# Settling time of a resistive edge termination

The slowest relaxation time of a uniform resistive film between two fixed-potential ends, a distance $L$ apart, is

$$\tau_1=\frac{R_sCL^2}{\pi^2},$$

where $R_s$ is the sheet resistance and $C$ the capacitance per area to a backplane at fixed potential. I derive this from charge balance, check the factor $\pi^2$ with a lumped ladder, and then work out what a voltage step does to the lateral field.

## Premises and conventions

The coordinate $x$ runs along the film from the inner end, $x=0$, to the outer end, $x=L$. Nothing varies along the width. I use these premises:

1. The film is ohmic, and $R_s$ is the same at every position, field and time.
2. The film is thin, so one potential $V(x,t)$ describes it at each $x$.
3. The layers between film and backplane carry no current and contain no mobile carriers. Their fixed charge does not change in time.
4. The film charge per area is set by the local potential difference to the backplane, with a constant $C$.
5. For $t>0$ the two ends and the backplane are at fixed potentials.

The lateral field is $E_x=-\partial V/\partial x$. Current per width, $K$, is positive towards increasing $x$.

Premises 3 and 4 give the film charge per area as

$$\sigma(x,t)=C\,[V(x,t)-V_b]+\sigma_f(x),$$

where $V_b$ is the backplane potential. The term $\sigma_f$ accounts for the fixed charge and is independent of time.

## Charge balance

Ohm's law for a sheet reads

$$K=-\frac{1}{R_s}\frac{\partial V}{\partial x}.$$

For a strip between $x$ and $x+dx$, the charge per width $\sigma\,dx$ grows at the rate $K(x)-K(x+dx)$. Dividing by $dx$ and letting $dx\to0$ gives

$$\frac{\partial\sigma}{\partial t}=-\frac{\partial K}{\partial x}.$$

With $V_b$ and $\sigma_f$ constant in time, the left side is $C\,\partial V/\partial t$. With $R_s$ uniform, the right side is $(1/R_s)\,\partial^2V/\partial x^2$. Hence

$$\frac{\partial V}{\partial t}=D\,\frac{\partial^2V}{\partial x^2},\qquad D=\frac{1}{R_sC}.$$

The potential diffuses. The fixed charge has dropped out of the equation of motion.

## The final profile

Let the ends be held at $V(0)=0$ and $V(L)=V_0$. In a steady state $\partial^2V/\partial x^2=0$, so $V$ is linear in $x$, and the two end values fix it:

$$V_\infty(x)=V_0\,\frac{x}{L}.$$

I write $V=V_\infty+u$. Since $V_\infty$ has zero second derivative and zero time derivative, the deviation obeys

$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2},\qquad u(0,t)=u(L,t)=0.$$

The end conditions on $u$ are homogeneous, which is what makes the next step work.

## Relaxation of each sine component

I define the sine coefficients of the deviation,

$$b_n(t)=\frac{2}{L}\int_0^L u(x,t)\sin\frac{n\pi x}{L}\,dx,\qquad n=1,2,3,\dots$$

For $t>0$ the solution is smooth, so I may differentiate under the integral and insert the diffusion equation:

$$\frac{db_n}{dt}=\frac{2D}{L}\int_0^L\frac{\partial^2u}{\partial x^2}\sin\frac{n\pi x}{L}\,dx.$$

The first integration by parts leaves a boundary term with $\sin(n\pi x/L)$, which vanishes at both ends. The second leaves a boundary term with $u$, which also vanishes at both ends. The two derivatives now act on the sine and produce $-(n\pi/L)^2$:

$$\frac{db_n}{dt}=-D\left(\frac{n\pi}{L}\right)^2b_n.$$

Each coefficient therefore decays independently of the others,

$$b_n(t)=b_n(0)\,e^{-t/\tau_n},\qquad \tau_n=\frac{L^2}{n^2\pi^2D}=\frac{R_sCL^2}{n^2\pi^2}.$$

The sines form a complete orthogonal set on $(0,L)$ for square-integrable functions, so these components make up the whole deviation:

$$u(x,t)=\sum_{n=1}^{\infty}b_n(0)\,e^{-n^2t/\tau_1}\sin\frac{n\pi x}{L}.$$

The largest $\tau_n$ belongs to $n=1$, which is the stated result.

Parseval's theorem turns this into a bound for any square-integrable initial deviation:

$$\int_0^Lu^2\,dx=\frac L2\sum_{n=1}^{\infty}b_n(0)^2e^{-2n^2t/\tau_1}\le e^{-2t/\tau_1}\int_0^Lu(x,0)^2\,dx.$$

The root-mean-square deviation thus falls at least as fast as $e^{-t/\tau_1}$. If $b_1(0)\neq0$, its late decay has exactly this rate, because every other term shrinks relative to the first.

For a film of width $w$, the end-to-end resistance is $R_sL/w$ and the total capacitance is $CLw$. Their product is $R_sCL^2$. The settling constant is this product divided by $\pi^2$.

## Checking the factor with a ladder

I cut the film into $N$ cells of length $h=L/N$. Neighbouring nodes are joined by a resistance $R_sh/w$, and each interior node has a capacitance $Cwh$ to the backplane. Charge balance for the deviation $u_j$ at node $j$ is

$$Cwh\,\frac{du_j}{dt}=\frac{w}{R_sh}\,(u_{j+1}-2u_j+u_{j-1}),\qquad u_0=u_N=0.$$

I try $u_j\propto\sin(j\theta)$ with $\theta=n\pi/N$, which satisfies both end conditions. From

$$\sin[(j+1)\theta]+\sin[(j-1)\theta]=2\cos\theta\,\sin(j\theta)$$

the second difference equals $-(2-2\cos\theta)\,u_j=-4\sin^2(\theta/2)\,u_j$. The values $n=1,\dots,N-1$ supply as many distinct modes as there are interior nodes, so none is missing. The slowest one has

$$\tau_1^{(N)}=\frac{R_sCL^2}{4N^2\sin^2[\pi/(2N)]}.$$

As $N\to\infty$, $2N\sin[\pi/(2N)]\to\pi$, and the continuum result returns. Since $\sin y<y$ for $y>0$, the ladder is slower than the continuous film at every finite $N$. For $N=$ 50, diagonalising the ladder matrix gives $\tau_1^{(N)}/\tau_1=$ 1.00033.

## Deviation left by a voltage step

I now let the film, both ends and the backplane start at zero potential. At $t=0$ the outer end and the backplane switch together to $V_0$, while the inner end stays at zero. This represents a termination whose outer end is tied to the backplane.

The quantity that carries the film charge is $v=V-V_b$. It obeys the same diffusion equation, starts from zero, and has end values $v(0,t)=-V_0$ and $v(L,t)=0$ after the step. The influence of a bounded end value on a fixed interior point tends to zero as $t\to0^+$. Hence $v(x,0^+)=0$ in the interior, which means

$$V(x,0^+)=V_0,\qquad u(x,0^+)=V_0\left(1-\frac{x}{L}\right),\qquad 0<x<L.$$

The interior of the film first follows the backplane capacitively, and $v$ then goes from zero to its final value $V_\infty-V_0=-V_0(1-x/L)$. One integration by parts gives the coefficients:

$$b_n(0)=\frac{2V_0}{L}\int_0^L\left(1-\frac xL\right)\sin\frac{n\pi x}{L}\,dx=\frac{2V_0}{n\pi}.$$

In particular $b_1(0)\ne0$, so the step excites the slowest mode. That mode's share of the initial squared deviation is

$$\frac{(L/2)(2V_0/\pi)^2}{V_0^2L/3}=\frac{6}{\pi^2}.$$

If instead the backplane stays at zero and the outer end alone is switched, the initial deviation is $-V_0x/L$. This is the previous deviation mirrored about the film centre and reversed in sign. The time constants are unchanged, and the region of high field moves to the outer end.

## The lateral field while the film settles

I return to the case where the backplane switches with the outer end. For $t>0$ the exponential factors let me differentiate the series term by term:

$$\frac{\partial V}{\partial x}=\frac{V_0}{L}\left[1+2\sum_{n=1}^{\infty}e^{-n^2t/\tau_1}\cos\frac{n\pi x}{L}\right].$$

No cosine exceeds one, and all of them equal one at $x=0$. This gradient therefore has its maximum at the inner end. Its magnitude there is

$$E_{\rm pk}(t)=\frac{V_0}{L}\,G(s),\qquad G(s)=1+2\sum_{n=1}^{\infty}e^{-n^2s},\qquad s=\frac{t}{\tau_1}.$$

No point of the film has a larger magnitude of lateral field. To see this, I note that $|1+2\sum e^{-n^2s}\cos(n\pi x/L)|\le G(s)$ by the triangle inequality.

For early times I use Jacobi's theta identity, valid for $s>0$:

$$G(s)=\sqrt{\frac{\pi}{s}}\left[1+2\sum_{m=1}^{\infty}e^{-\pi^2m^2/s}\right].$$

As $s\to0$ the bracket tends to one, and with $\tau_1=R_sCL^2/\pi^2$ the length cancels:

$$E_{\rm pk}(t)\to V_0\sqrt{\frac{R_sC}{\pi t}}.$$

In this limit a longer film does not lower the peak field. It does lower the final value $V_0/L$, at the price of a settling time that grows as $L^2$.

## Time to reach a field tolerance

I call the peak field settled to a tolerance $\varepsilon$ when $G(s)-1=\varepsilon$, with $0<\varepsilon<2$. The function $G$ decreases with $s$, so this defines one time $t_\varepsilon=s_\varepsilon\tau_1$, after which the excess stays below $\varepsilon$.

Keeping the first term of the positive series gives $\varepsilon>2e^{-s_\varepsilon}$, hence $s_\varepsilon>\ln(2/\varepsilon)$.

For an upper bound I use $n^2-1\ge3(n-1)$, which holds for every positive integer because the difference of the two sides is $(n-1)(n-2)\ge0$. Summing the resulting geometric series gives

$$G(s)-1<\frac{2e^{-s}}{1-e^{-3s}}.$$

At $s=s_\varepsilon$ the lower bound implies $e^{-3s_\varepsilon}<(\varepsilon/2)^3$. Inserting this in the denominator and solving for $s_\varepsilon$, I get

$$\ln\frac2\varepsilon<\frac{t_\varepsilon}{\tau_1}<\ln\frac2\varepsilon-\ln\left[1-\left(\frac\varepsilon2\right)^3\right].$$

The two bounds meet as $\varepsilon\to0$, so $t_\varepsilon$ approaches $\tau_1\ln(2/\varepsilon)$.

## What faster settling costs

In the final state the current per width has magnitude $V_0/(R_sL)$. The dissipated power per width is

$$P=\frac{V_0^2}{R_sL}.$$

Multiplying by the settling constant removes the sheet resistance:

$$P\,\tau_1=\frac{CV_0^2L}{\pi^2}.$$

At fixed $C$, $V_0$ and $L$, cutting $\tau_1$ in half by choosing a smaller $R_s$ doubles the steady power.

## Numerical illustration: semi-insulating polysilicon across a 4H-SiC termination

I model a semi-insulating polysilicon film that spans a termination of length $L=$ 100 µm. Below it lie an insulator and a carrier-free 4H-SiC drift layer, and then the conducting backplane. The film charge $\sigma$ creates the same normal displacement in both layers, so their voltage drops per charge add:

$$\frac1C=\frac{d_i}{\varepsilon_0\varepsilon_i}+\frac{d_d}{\varepsilon_0\varepsilon_d}.$$

The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| Sheet resistance $R_s$ | 10¹² Ω per square |
| Insulator thickness $d_i$ | 1 µm |
| Insulator relative permittivity $\varepsilon_i$ | 4 |
| Drift-layer thickness $d_d$ | 10 µm |
| Drift-layer relative permittivity $\varepsilon_d$ | 10 |

These give $C=$ 7.08 × 10⁻⁶ F/m² and

$$\tau_1=\frac{R_sCL^2}{\pi^2},\quad\text{which evaluates to}$$

**7.18 ms.**

For a step of $V_0=$ 1000 V with the backplane tied to the outer end, the final lateral field is 10 V/µm. At 2 ms after the step, the peak factor is $G=$ 3.36, and the field at the inner end is 33.6 V/µm.

The cancellation of the length at early times, and its return as the film settles, show in the peak field $E_{\rm pk}(t)$ plotted for three film lengths, with $V_0=$ 1000 V and the assumed parameters of the table held fixed. The curves first follow the common early-time limit $V_0\sqrt{R_sC/(\pi t)}$. Each then levels off at its own final value $V_0/L$, the longer film later and at a lower field.

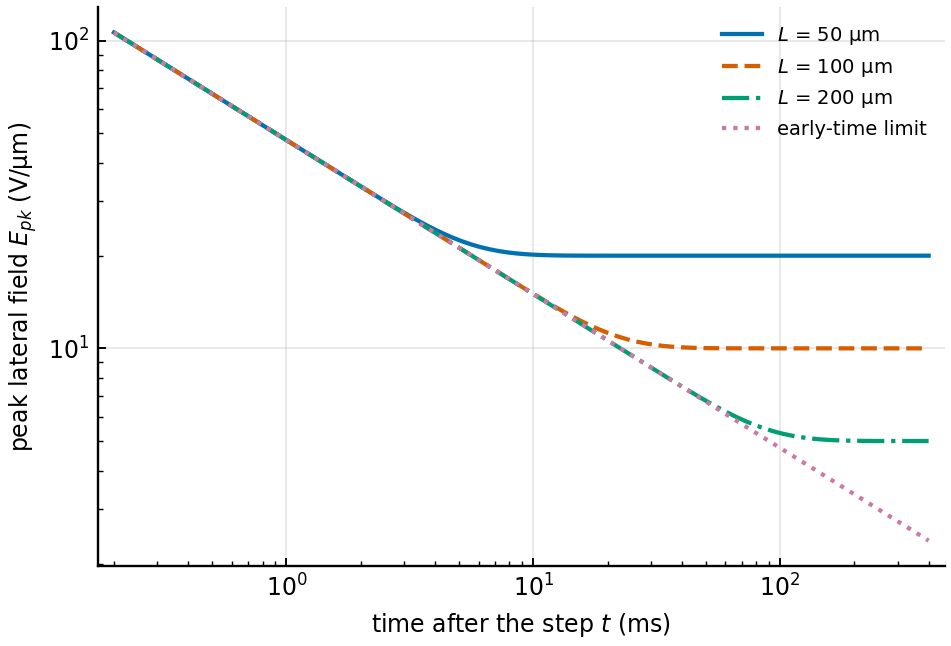

Solving $G(s)-1=\varepsilon$ for a tolerance of 10 percent gives $s_\varepsilon=$ 3.00. The peak field in this model therefore settles to that tolerance after 21.5 ms, and the steady dissipation is 0.0100 W per metre of film width.